# Appendix A. Thickness-independent thermal wavefront of a heated lens

A thin plate that is cooled at its rim and heated by a uniform beam acquires, between the centre and the edge of the beam, the optical path difference

$$W=\frac{Q}{4\pi k}\left[\frac{dn}{dT}+(n-1)\,\alpha\,(1+\nu)\right]. \tag{A1}$$

Here $Q$ is the absorbed power, $k$ the thermal conductivity, $n$ the refractive index, $\alpha$ the coefficient of linear thermal expansion and $\nu$ Poisson's ratio. The thickness $L$ is absent at fixed $Q$. This appendix derives (A1), follows the consequences of putting the incident power in place of $Q$, and evaluates the error for a model of a barium fluoride element at 157 nm.

## A.1 Model and conventions

**Geometry and light.** The lens element is modelled as a plane-parallel plate of thickness $L$ and radius $R$. A beam of uniform intensity and radius $w<R$ travels along the plate axis. Its time-averaged power on entering the plate is $P$. Reflection, scattering and luminescence are set to zero. The power $P$ therefore divides into an absorbed part $Q$, which becomes heat, and a transmitted part $P-Q$. The absorption coefficient $\beta$ is defined with the natural exponential: the intensity falls with depth $z$ as $e^{-\beta z}$.

**Heat.** The state is steady and $k$ is constant. The two faces lose no heat, and the rim is held at the temperature $T_R$. The heat source is replaced by its mean over the heated volume $\pi w^2L$, so that the temperature depends on the radius $r$ alone. The temperature rise is $u(r)=T(r)-T_R$, and

$$\Delta T=u(0)-u(w)$$

is its difference between beam centre and beam edge.

**Elasticity.** The plate is linearly elastic and isotropic, with Young's modulus $E$. It is thin in the sense of plane stress: the axial stress is zero. At the uniform temperature $T_R$ it is free of stress. The rim carries no traction.

**Optics.** The surrounding medium has index 1 at every temperature. The index of the plate is a scalar that depends on temperature alone, with constant slope $dn/dT$; stress-optic terms are thereby omitted. Rays run parallel to the axis, and path changes are kept to first order in $u$.

**Sign.** With $\Lambda(r)$ the optical path at radius $r$ between two fixed planes on either side of the plate, $W=\Lambda(0)-\Lambda(w)$. A positive $W$ means a longer optical path at the centre. The bracket in (A1) is abbreviated as

$$B=\frac{dn}{dT}+(n-1)\,\alpha\,(1+\nu). \tag{A2}$$

**Numerical case.** The wavelength, power and dimensions are given conditions. All material parameters are assumed, and the numerical results belong to this model.

| Quantity | Value | Status |
|---|---|---|
| Wavelength $\lambda$ | 157 nm | given |
| Incident power $P$ | 5 W | given |
| Beam radius $w$ | 40 mm | given |
| Thickness $L$ | 10 mm | given |
| Absorption coefficient $\beta$ | 0.005 cm⁻¹ | assumed |
| Thermal conductivity $k$ | 10 W/(m K) | assumed |
| Refractive index $n$ | 1.65 | assumed |
| Index slope $dn/dT$ | 10⁻⁵ K⁻¹ | assumed |
| Linear expansion $\alpha$ | 2 × 10⁻⁵ K⁻¹ | assumed |
| Poisson's ratio $\nu$ | 0.3 | assumed |

With these parameters the index contributes 10⁻⁵ K⁻¹ to $B$ and the expansion contributes 1.69 × 10⁻⁵ K⁻¹. Their sum is $B=$ 2.69 × 10⁻⁵ K⁻¹.

## A.2 An attempt that fails

**The attempt in this section is wrong, and so is its answer (A5).** Its quantities carry the subscript $\times$.

The attempt argues that the beam delivers the power $P$ to the cylinder of radius $w$ and thickness $L$. It spreads this power over the volume of the cylinder and writes the heat source as

$$q_\times=\frac{P}{\pi w^2L}\qquad\text{(wrong)}. \tag{A3}$$

It then balances the heat released within radius $r\le w$ against conduction through the cylindrical surface at $r$:

$$q_\times\,\pi r^2L=-k\,2\pi rL\,\frac{du_\times}{dr}.$$

Integration from the centre to the beam edge gives

$$\Delta T_\times=\frac{q_\times w^2}{4k}=\frac{P}{4\pi kL}\qquad\text{(wrong)}. \tag{A4}$$

The path difference per unit thickness and unit temperature difference is $B$, as derived in Section A.5. Multiplication by $L\,\Delta T_\times$ yields

$$W_\times=\frac{P\,B}{4\pi k}\qquad\text{(wrong)}. \tag{A5}$$

For the model plate the attempt finds $\Delta T_\times=$ 3.98 K and $W_\times=$ 1070 nm, or 6.82 wavelengths. It concludes that a beam of given incident power produces the same thermal wavefront in a plate of any thickness.

## A.3 The symptom

The answer (A5) contains no absorption coefficient. In the limit $\beta\to0$ the plate absorbs nothing, no heat is released, and the whole plate stays at $T_R$. Its thermal wavefront must then be zero. Equation (A5) keeps its full value in this limit.

An energy balance shows the same fault at finite $\beta$. The heat that the attempt sends through the cylindrical surface at $r=w$ is

$$-k\,2\pi wL\left.\frac{du_\times}{dr}\right|_{w}=q_\times\,\pi w^2L=P.$$

The transmitted light carries away a further $Pe^{-\beta L}$. The total outflow is therefore

$$P\left(1+e^{-\beta L}\right)>P.$$

For the model plate the outflow would be 9.98 W, against an inflow of 5 W. In a steady state the two must be equal, so the attempt violates conservation of energy. The excess equals the transmitted power: the attempt counts this power once as light and once as heat.

## A.4 The faulty line

The faulty line is (A3). A heat source is the power converted to heat per unit volume, and the power converted to heat is $Q$. The correct line is

$$q=\frac{Q}{\pi w^2L}. \tag{A6}$$

The conduction balance and the conversion from temperature to optical path are both linear in the source. The slip therefore passes through the later steps as the single factor $P/Q$.

## A.5 The mended derivation

**Absorbed power.** The intensity on entry is $P/(\pi w^2)$. At depth $z$ the light loses the power $\beta P e^{-\beta z}/(\pi w^2)$ per unit volume. Integration over the heated volume gives

$$Q=\pi w^2\int_0^L\frac{\beta P}{\pi w^2}\,e^{-\beta z}\,dz=P\left(1-e^{-\beta L}\right). \tag{A7}$$

For the model plate $Q=$ 0.0249 W, which is the fraction 0.00499 of the incident power.

**Temperature.** Within the beam, the heat released inside radius $r$ leaves through the cylindrical surface at $r$:

$$q\,\pi r^2L=-k\,2\pi rL\,\frac{du}{dr},\qquad \frac{du}{dr}=-\frac{qr}{2k}=-\frac{Qr}{2\pi kLw^2}.$$

Integration from $0$ to $w$ gives

$$\Delta T=\frac{Q}{2\pi kLw^2}\int_0^w r\,dr=\frac{Q}{4\pi kL}. \tag{A8}$$

Outside the beam the full power $Q$ crosses each cylindrical surface. With $u(R)=0$ this gives

$$u(r)=\frac{Q}{2\pi kL}\ln\frac{R}{r},\qquad w\le r\le R.$$

Continuity at $r=w$ fixes the temperature within the beam:

$$u(r)=\frac{Q}{4\pi kL}\left[1-\frac{r^2}{w^2}+2\ln\frac{R}{w}\right],\qquad r\le w. \tag{A9}$$

The rim radius enters (A9) through a constant, which cancels from $\Delta T$.

**Thickness change.** The radial and hoop stresses $\sigma_r$ and $\sigma_\theta$ satisfy radial equilibrium,

$$r\,\frac{d\sigma_r}{dr}=\sigma_\theta-\sigma_r. \tag{A10}$$

The corresponding strains are

$$\varepsilon_r=\frac{\sigma_r-\nu\sigma_\theta}{E}+\alpha u,\qquad
\varepsilon_\theta=\frac{\sigma_\theta-\nu\sigma_r}{E}+\alpha u.$$

Both follow from one radial displacement $s(r)$ through $\varepsilon_r=ds/dr$ and $\varepsilon_\theta=s/r$. Elimination of $s$ gives the compatibility condition

$$r\,\frac{d\varepsilon_\theta}{dr}+\varepsilon_\theta-\varepsilon_r=0.$$

Insertion of the strains and multiplication by $E$ turn it into

$$r\left(\frac{d\sigma_\theta}{dr}-\nu\frac{d\sigma_r}{dr}+E\alpha\frac{du}{dr}\right)+(1+\nu)(\sigma_\theta-\sigma_r)=0.$$

Equation (A10) replaces the last stress difference by $r\,d\sigma_r/dr$. The terms in $\nu$ cancel, and what remains is

$$\frac{d}{dr}\left(\sigma_r+\sigma_\theta+E\alpha u\right)=0,\qquad \sigma_r+\sigma_\theta=C-E\alpha u, \tag{A11}$$

with a constant $C$ set by the condition at the rim. Since the axial stress is zero, the axial strain is

$$\varepsilon_z=\alpha u-\frac{\nu}{E}(\sigma_r+\sigma_\theta)=(1+\nu)\,\alpha u-\frac{\nu C}{E}. \tag{A12}$$

The constant is the same at every radius. The thickness change $\delta L=L\varepsilon_z$ therefore differs between centre and beam edge by

$$\delta L(0)-\delta L(w)=L\,\alpha\,(1+\nu)\,\Delta T. \tag{A13}$$

The factor $1+\nu$ has a mechanical origin. The hotter centre is held back in the plane by the cooler surroundings, and the resulting in-plane compression adds to its axial expansion.

**Optical path.** Let the two fixed reference planes be a distance $H$ apart. A ray passes through the plate, of thickness $L+\delta L$ and index $n+\delta n$, and through the remaining distance at index 1:

$$\Lambda=(n+\delta n)(L+\delta L)+H-L-\delta L.$$

To first order its change is

$$\delta\Lambda=L\,\delta n+(n-1)\,\delta L. \tag{A14}$$

The term $-\delta L$ appears because the expanding plate displaces surrounding medium. With $\delta n=(dn/dT)\,u$ and (A13), the difference between centre and beam edge is

$$W=L\,\Delta T\left[\frac{dn}{dT}+(n-1)\,\alpha\,(1+\nu)\right]=L\,B\,\Delta T.$$

Equation (A8) then gives

$$W=L\,B\,\frac{Q}{4\pi kL}=\frac{Q\,B}{4\pi k}, \tag{A15}$$

which is (A1). The thickness cancels because the temperature difference varies as $1/L$ at fixed $Q$, while the path difference per unit temperature difference varies as $L$.

**Shape of the wavefront.** The same steps between radius $r$ and the beam edge, with (A9), give

$$\Lambda(r)-\Lambda(w)=W\left(1-\frac{r^2}{w^2}\right),\qquad r\le w. \tag{A16}$$

The thermal wavefront is thus a constant plus a quadratic term. In the paraxial approximation a thin lens of focal length $f$ has $\Lambda(0)-\Lambda(r)=r^2/(2f)$. Comparison with (A16) yields

$$f=\frac{w^2}{2W}=\frac{2\pi kw^2}{QB}. \tag{A17}$$

A positive $B$ makes the heated plate a converging lens. An added path $Wr^2/w^2$, which is a paraxial change of focus, removes the radial variation within the beam.

Without refocusing, the root-mean-square deviation from the mean path follows from the variance of $\rho^2=r^2/w^2$ over the uniformly weighted beam area:

$$W_{\rm rms}=|W|\left[\int_0^1\left(\rho^2-\tfrac12\right)^2 2\rho\,d\rho\right]^{1/2}=\frac{|W|}{\sqrt{12}}. \tag{A18}$$

## A.6 What is held fixed when the thickness changes

Equation (A15) is independent of thickness at fixed absorbed power. At fixed incident power, (A7) turns it into

$$W=\frac{PB}{4\pi k}\left(1-e^{-\beta L}\right). \tag{A19}$$

Doubling the thickness at fixed $P$ and $\beta$ multiplies $W$ by

$$\frac{1-e^{-2\beta L}}{1-e^{-\beta L}}=1+e^{-\beta L}.$$

For the model plate this factor is 1.995. The path difference rises from 5.34 nm to 10.6 nm. The attempt predicts no change, because it carries the cancellation of $L$ over to a beam of fixed incident power.

A stack gives a further check on (A15). Let $N$ separate plates, each of thickness $L/N$ and each obeying the premises of Section A.1, stand one behind another in the same beam. Plate $j$ absorbs

$$Q_j=P\left(e^{-\beta(j-1)L/N}-e^{-\beta jL/N}\right).$$

The path differences add, and the sum over $Q_j$ telescopes:

$$\sum_{j=1}^{N}\frac{Q_jB}{4\pi k}=\frac{PB}{4\pi k}\left(1-e^{-\beta L}\right).$$

The stack has the wavefront of the single plate of thickness $L$. If each plate is instead assigned the power incident on it, two plates already give $(1+e^{-\beta L/2})\,W_\times$, which exceeds the attempt's own value for the single plate.

## A.7 Size of the error

Division of (A5) by (A15) gives the factor by which the attempt overstates the wavefront:

$$\frac{W_\times}{W}=\frac{P}{Q}=\frac{1}{1-e^{-\beta L}}. \tag{A20}$$

The conductivity, the index, the expansion and the beam radius cancel from this factor. It depends on $\beta L$ alone and tends to 1 as $\beta L\to\infty$, where the plate absorbs the whole beam. The absolute error is

$$W_\times-W=\frac{PB}{4\pi k}\,e^{-\beta L}, \tag{A21}$$

the path difference that the transmitted power would cause if it were turned into heat.

The plot below shows the mended path difference $W$ and the attempt's $W_\times$ against the absorption coefficient, for plates of thickness 10 mm and 20 mm at the fixed incident power $P=$ 5 W, with the other material parameters of Section A.1. At weak absorption $W$ grows in proportion to $\beta$ and nearly doubles with the thickness, far below $W_\times$. At strong absorption the two curves merge and approach $W_\times$, since almost the whole beam then becomes heat.

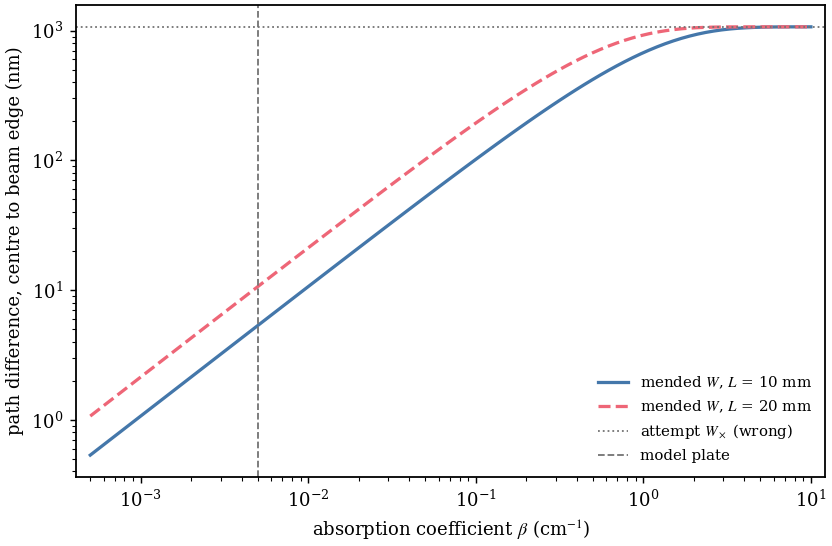

For the model of the barium fluoride element at 157 nm the two calculations compare as follows.

| Quantity | Attempt (wrong) | Mended |
|---|---|---|
| Power taken as heat | 5 W | 0.0249 W |
| Temperature difference, centre to beam edge | 3.98 K | 0.0198 K |
| Path difference | 1070 nm | 5.34 nm |
| Path difference in wavelengths | 6.82 | 0.0340 |
| Root-mean-square path deviation | 309 nm | 1.54 nm |
| Focal length of the thermal lens | 747 m | 1.50 × 10⁵ m |

The attempt is too large by a factor of 201. Its absolute error is 1060 nm, or 6.78 wavelengths. The wrong answer exceeds one wavelength, whereas the mended path difference lies below a tenth of a wavelength.